\section*{Absolute stability speed of a doped planar interface}

\textbf{Student.} A solidifying front rejects dopant, the dopant piles up ahead of it, and a bump pokes through into purer melt. I would expect a faster front to have a steeper pile-up and be less stable. Yet you claim that above some speed the flat front wins.

\textbf{Lecturer.} I claim it under stated premises. Let the flat front move at constant speed $V$ towards $+z$, and let $z$ be measured from it, with melt at $z>0$. The melt does not flow, both phases have the same density, dopant diffuses in the melt with constant diffusivity $D$, and it does not diffuse in the solid. The melt extends far ahead compared with $D/V$. In the moving frame the mole fraction $C$ of dopant in the melt obeys
\begin{equation}
\frac{\partial C}{\partial t}=D\nabla^2C+V\frac{\partial C}{\partial z}.
\label{eq:transport}
\end{equation}
At the front, local equilibrium holds: the solid takes up $kC_L$, where $C_L$ is the mole fraction in the melt at the front and $0<k<1$ is constant. The rejected dopant must diffuse away, so
\begin{equation}
(1-k)C_Lv_n=-D\,\mathbf{n}\cdot\nabla C ,
\label{eq:balance}
\end{equation}
where $\mathbf n$ points into the melt and $v_n$ is the front speed along $\mathbf n$.

\textbf{Student.} And the temperature?

\textbf{Lecturer.} The liquidus is straight and falls with slope $-|m|$. With an isotropic Gibbs--Thomson coefficient $\Gamma>0$ and no kinetic undercooling, the front temperature is
\begin{equation}
T=T_m-|m|C_L-\Gamma K .
\label{eq:gt}
\end{equation}
The curvature $K$ is positive where solid bulges into melt. Near the front the temperature is $T_i+Gz$ with $G\ge0$, and a ripple of the front does not disturb it. I keep $G$ for now. The speed we are after belongs to the limit $G=0$.

\textbf{Student.} Which concentration is the $C_0$ in your formula? The melt has one value at the front and another far away.

\textbf{Lecturer.} $C_0$ is the steady mole fraction in the solid. Local equilibrium then gives $C_L=C_0/k$ at the flat front. For a steady profile $C_s(z)$, equation (\ref{eq:transport}) says that $DC_s'+VC_s$ is constant. Equation (\ref{eq:balance}) fixes the constant at the front:
\begin{equation}
DC_s'+VC_s=-(1-k)V\frac{C_0}{k}+V\frac{C_0}{k}=VC_0 .
\end{equation}
Far ahead $C_s'=0$, so the distant melt also has mole fraction $C_0$. Integration gives
\begin{equation}
C_s(z)=C_0+\Delta\,e^{-Vz/D},\qquad \Delta=\frac{(1-k)C_0}{k}.
\label{eq:steady}
\end{equation}
At the front the slope is $C_s'(0)=-V\Delta/D$ and the second derivative is $C_s''(0)=V^2\Delta/D^2$.

\textbf{Student.} The slope grows with $V$. That is my objection in one line.

\textbf{Lecturer.} Keep it, and let us ripple the front. Take
\begin{equation}
\zeta=\varepsilon\,e^{\sigma t+iqx},\qquad
C=C_s(z)+b\,\zeta\,e^{-pz},\qquad q>0,
\label{eq:ripple}
\end{equation}
where $z=\zeta$ is the front, real parts are understood, and terms of order $\varepsilon^2$ are dropped. Inserting this into (\ref{eq:transport}) gives
\begin{equation}
\sigma=D(p^2-q^2)-Vp .
\label{eq:p}
\end{equation}
The disturbance must vanish far ahead, so $\mathrm{Re}\,p>0$.

Now evaluate the concentration at the displaced front. The steady profile contributes its slope and the disturbance contributes $b$:
\begin{equation}
C_L=\frac{C_0}{k}+\left(b-\frac{V\Delta}{D}\right)\zeta .
\end{equation}
To first order $K=-\partial^2\zeta/\partial x^2=q^2\zeta$. The terms of (\ref{eq:gt}) proportional to $\zeta$ therefore give
\begin{equation}
G=-|m|\left(b-\frac{V\Delta}{D}\right)-\Gamma q^2 .
\label{eq:b}
\end{equation}

\textbf{Student.} Does the tilt of the normal not enter the dopant balance?

\textbf{Lecturer.} Not at this order. The tilt changes the length of the normal through the square of the slope, and the sideways flux is a slope times a sideways gradient, which is again second order. So $v_n=V+\sigma\zeta$, and the normal derivative is $\partial C/\partial z$ at $z=\zeta$. Its first-order part is $[C_s''(0)-pb]\zeta$. With $(1-k)C_0/k=\Delta$, equation (\ref{eq:balance}) becomes
\begin{equation}
\sigma\Delta+(1-k)V\left(b-\frac{V\Delta}{D}\right)
=Dpb-\frac{V^2\Delta}{D}.
\label{eq:linbal}
\end{equation}

\textbf{Student.} Three unknowns, $b$, $p$ and $\sigma$, and three equations. The square root from (\ref{eq:p}) will be ugly.

\textbf{Lecturer.} We can avoid it by keeping $p$ as the unknown. Measure lengths in $D/V$ and times in $D/V^2$:
\begin{equation}
Q=\frac{qD}{V},\qquad S=\frac{\sigma D}{V^2},\qquad
1+u=\frac{pD}{V},\qquad
B=\frac{D(G+\Gamma q^2)}{V|m|\Delta}.
\end{equation}
Equation (\ref{eq:b}) is then $b=(V\Delta/D)(1-B)$. Insert it into (\ref{eq:linbal}) and divide by $V^2\Delta/D$:
\begin{equation}
S-(1-k)B=(1+u)(1-B)-1,
\end{equation}
which rearranges to
\begin{equation}
S=u-B(u+k).
\label{eq:S}
\end{equation}
Equation (\ref{eq:p}) becomes $S=(1+u)^2-(1+u)-Q^2=u^2+u-Q^2$. Equating the two expressions for $S$ leaves a quadratic,
\begin{equation}
u^2+Bu+kB-Q^2=0 .
\label{eq:quad}
\end{equation}
Now define
\begin{equation}
V_a=\frac{|m|\Delta D}{k\Gamma}
=\frac{|m|(1-k)C_0D}{k^2\Gamma},\qquad r=\frac{V}{V_a}.
\label{eq:va}
\end{equation}
Since $\Gamma q^2D/(V|m|\Delta)=rQ^2/k$, the constant term of the quadratic is
\begin{equation}
kB-Q^2=(r-1)Q^2+\frac{kDG}{V|m|\Delta}.
\label{eq:const}
\end{equation}

\textbf{Student.} So the sign of $r-1$ matters. But $\sigma$ may be complex. How do you know that no oscillating ripple grows?

\textbf{Lecturer.} Suppose a ripple with $\mathrm{Re}\,S\ge0$ exists. Solving $S=u^2+u-Q^2$ for $1+u$ gives
\begin{equation}
1+u=\frac12\pm\sqrt{\frac14+Q^2+S},
\end{equation}
with the root of positive real part. For a complex number $w$ with $\mathrm{Re}\,w>0$, write $\sqrt w=a+ic$ with $a>0$. Then $\mathrm{Re}\,w=a^2-c^2\le a^2$, so $\mathrm{Re}\sqrt w\ge\sqrt{\mathrm{Re}\,w}$. Here the real part of the root is at least $\sqrt{1/4+Q^2}$, which exceeds $1/2$. The minus sign would give $\mathrm{Re}\,p<0$, a disturbance that grows into the melt. The plus sign remains, and it gives $\mathrm{Re}\,u>0$.

So a growing or neutral ripple needs a root of (\ref{eq:quad}) with positive real part. Let $r\ge1$. Then $B>0$ and, by (\ref{eq:const}), the constant term is not negative. The two roots have sum $-B$ and a product that is not negative. If they are real, neither is positive. If they are a complex pair, each has real part $-B/2$. No root qualifies, so every ripple with $q>0$ decays.

\textbf{Student.} That shows $V\ge V_a$ is enough. Perhaps a slower front would do as well.

\textbf{Lecturer.} Set $G=0$ and take $r<1$. The product of the roots is now $-(1-r)Q^2<0$, so one root $u_+$ is real and positive. It gives a real $p>V/D$, hence an admissible ripple. For long waves $B=rQ^2/k$ is of order $Q^2$, so (\ref{eq:quad}) gives $u_+/Q\to\sqrt{1-r}$ as $Q\to0$. From $S=u_+^2+u_+-Q^2$,
\begin{equation}
\lim_{Q\to0}\frac{S}{Q}=\lim_{q\to0}\frac{\sigma}{Vq}=\sqrt{1-\frac{V}{V_a}}>0 .
\label{eq:long}
\end{equation}
Sufficiently long ripples grow. With $G=0$, then, $V_a$ separates unstable flat fronts from stable ones.

\textbf{Student.} And if $G$ is positive after all?

\textbf{Lecturer.} The proof for $r\ge1$ allowed $G\ge0$, so $V\ge V_a$ remains sufficient. The proof of growth below $V_a$ used $G=0$.

\textbf{Student.} I accept the algebra, but my steeper pile-up still bothers me. Where did it go?

\textbf{Lecturer.} Look at a neutral ripple, $S=0$, with $G=0$. In (\ref{eq:S}) the term $u$ is the solutal drive and $B(u+k)$ is the restoring term. Neutrality also requires $u(1+u)=Q^2$ with $u>0$. Multiply both terms by $V^2/D$ to return to growth rates:
\begin{equation}
\frac{V^2}{D}u=\frac{Dq^2}{1+u}<Dq^2,
\qquad
\frac{V^2}{D}B(u+k)>\frac{V^2}{D}kB=\frac{V}{V_a}Dq^2 .
\label{eq:compare}
\end{equation}
At fixed $q$ the drive tends to $Dq^2$ as $V\to\infty$, because $Q$ and $u$ then tend to zero. The pile-up becomes steeper but also thinner, and the drive saturates. The lower bound on the restoring term keeps rising in proportion to $V$. For $V\ge V_a$ the two cannot balance.

\textbf{Student.} Then give me a number for a fast-growing thin layer of phosphorus-doped silicon.

\textbf{Lecturer.} Take a model layer with a steady solid mole fraction $C_0=0.2\,\%$ of phosphorus, a front speed of $0.6\ \mathrm{m/s}$, and $1\ \mu\mathrm{m}$ of melt still ahead of the front. The material parameters are assumed: $k=0.35$, $|m|=300\ \mathrm{K}$ per unit mole fraction, $D=20\ \mathrm{nm^2/ns}$ and $\Gamma=150\ \mathrm{K\,nm}$. We set $G=0$. Equation (\ref{eq:steady}) gives a pile-up amplitude $\Delta=0.371\,\%$, and (\ref{eq:va}) gives
\begin{equation}
V_a=\frac{|m|\Delta D}{k\Gamma}=0.424\ \mathrm{m/s}.
\end{equation}

\textbf{Student.} Is a layer that thin compatible with melt extending far ahead?

\textbf{Lecturer.} At the stated front speed the decay length $D/V$ is $33.3\ \mathrm{nm}$. The melt ahead is $30$ decay lengths deep, and the pile-up at its far side is reduced by the exponential of minus that number. The front moves at $1.41$ times $V_a$, so the flat front of this model is stable.

The rate contributions of the solutal drive and the restoring term in (\ref{eq:compare}) are plotted against the front speed for a neutral ripple with $q=3\ \mu\mathrm{m}^{-1}$, with $C_0$, $G$ and the material parameters of this layer held fixed. The drive levels off while the restoring term keeps rising. The curves cross twice, both times below $V_a$, and beyond $V_a$ the restoring term stays above the drive.

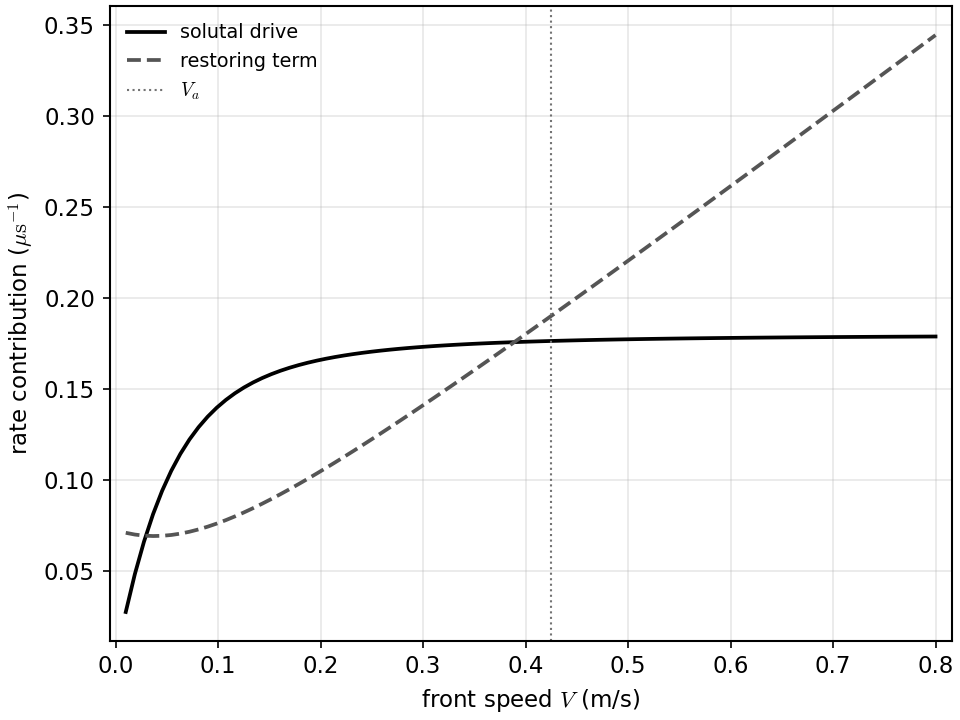

\textbf{Student.} How much more phosphorus could it take at the same speed?

\textbf{Lecturer.} Set $V_a=V$ in (\ref{eq:va}) and solve for the mole fraction:
\begin{equation}
C_0^{\max}=\frac{k^2\Gamma V}{|m|(1-k)D}=0.283\,\% .
\end{equation}
With these assumed parameters and $G=0$, a larger steady mole fraction puts $V_a$ above the front speed, and by (\ref{eq:long}) long ripples grow.